# Opposite ions on a body-centred lattice

Take a body-centred metal and replace its central atoms with ions of opposite charge. This gives the caesium chloride arrangement, here a model of point charges ±2, compressed by 11% along z. The left panels show ion positions. The right panels show the wave vectors $\mathbf G$ at which the charge sum $S(\mathbf G)=\sum_j q_j e^{i\mathbf G\cdot\mathbf r_j}$ survives. The circles mark 1% cutoffs in an Ewald energy sum; changing its splitting parameter $\eta$ moves them, but no ion or dot.

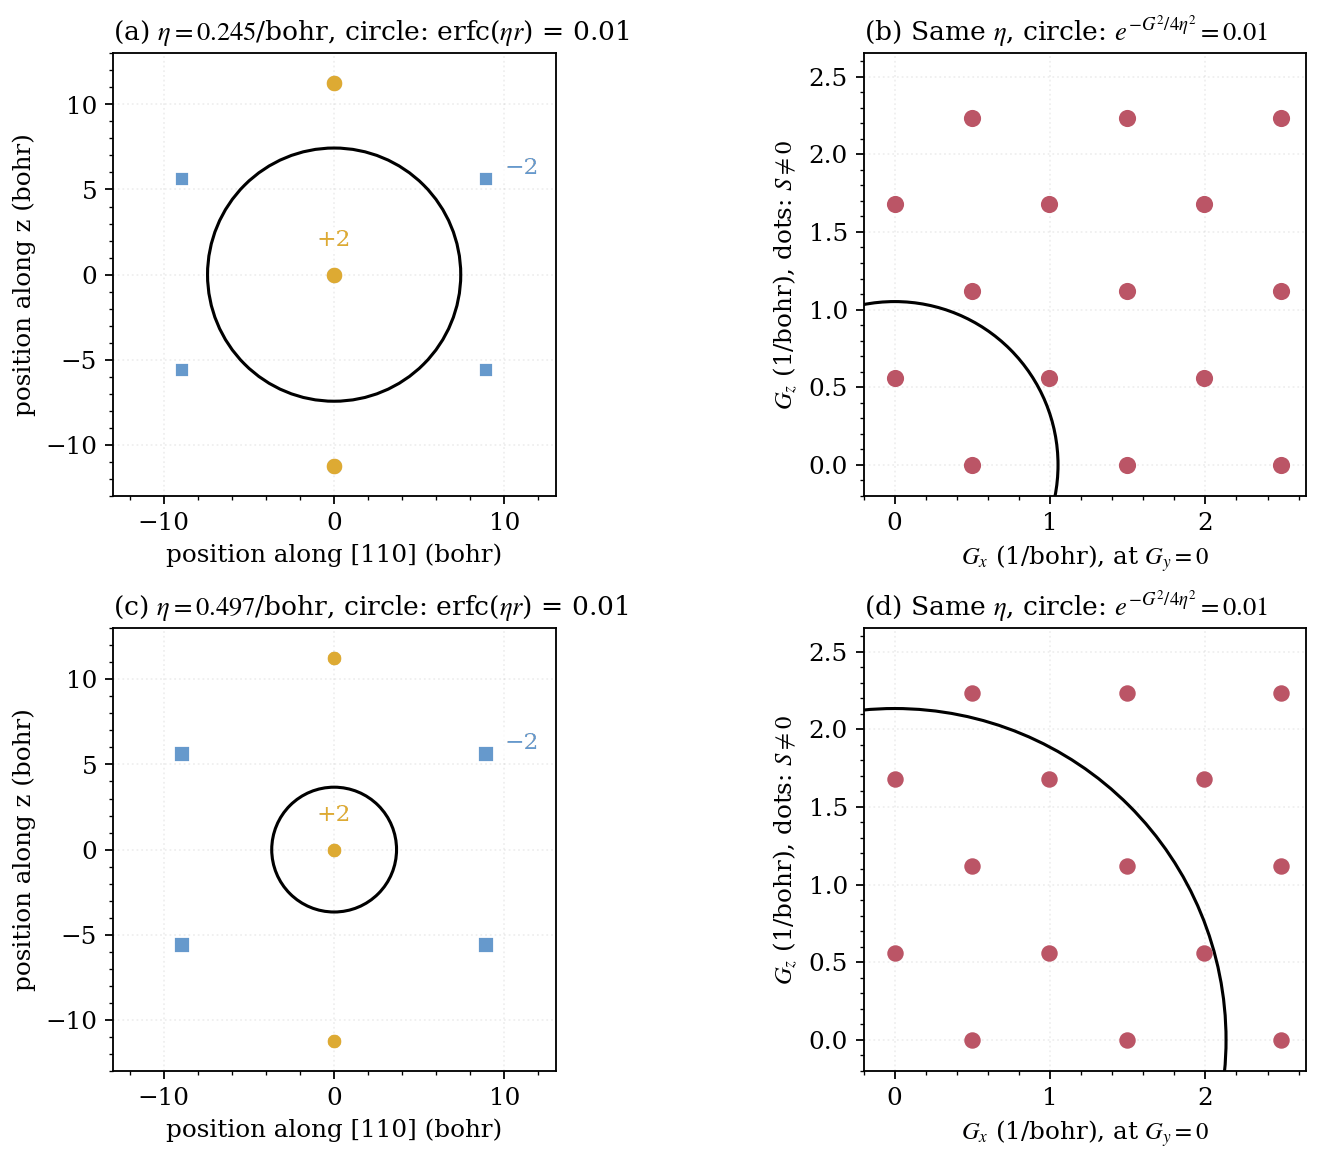

## What carries over

Both crystals share one grid of possible $\mathbf G$, and $2\pi/G$ turns a wave number into a repeat distance. Read the lowest dot on the vertical axis of (b): $2\pi/G_z$ gives the spacing of neighbouring yellow ions in (a).

## What changes

In the equally compressed metal, sum over the positive ion cores alone, without the electrons. Centre and corner add where these ions cancel, so the dots would fill exactly the gaps in (b). The first one above the origin would sit at $G_z\approx1.12$/bohr, giving $2\pi/1.12\approx5.6$ bohr: the height from a yellow layer to a blue one, now equivalent layers.

The origin is a gap too. There $S$ is simply the total charge summed: zero for these ions, but positive for the metal's cores, which need electrons to balance them.

Cost: the run behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
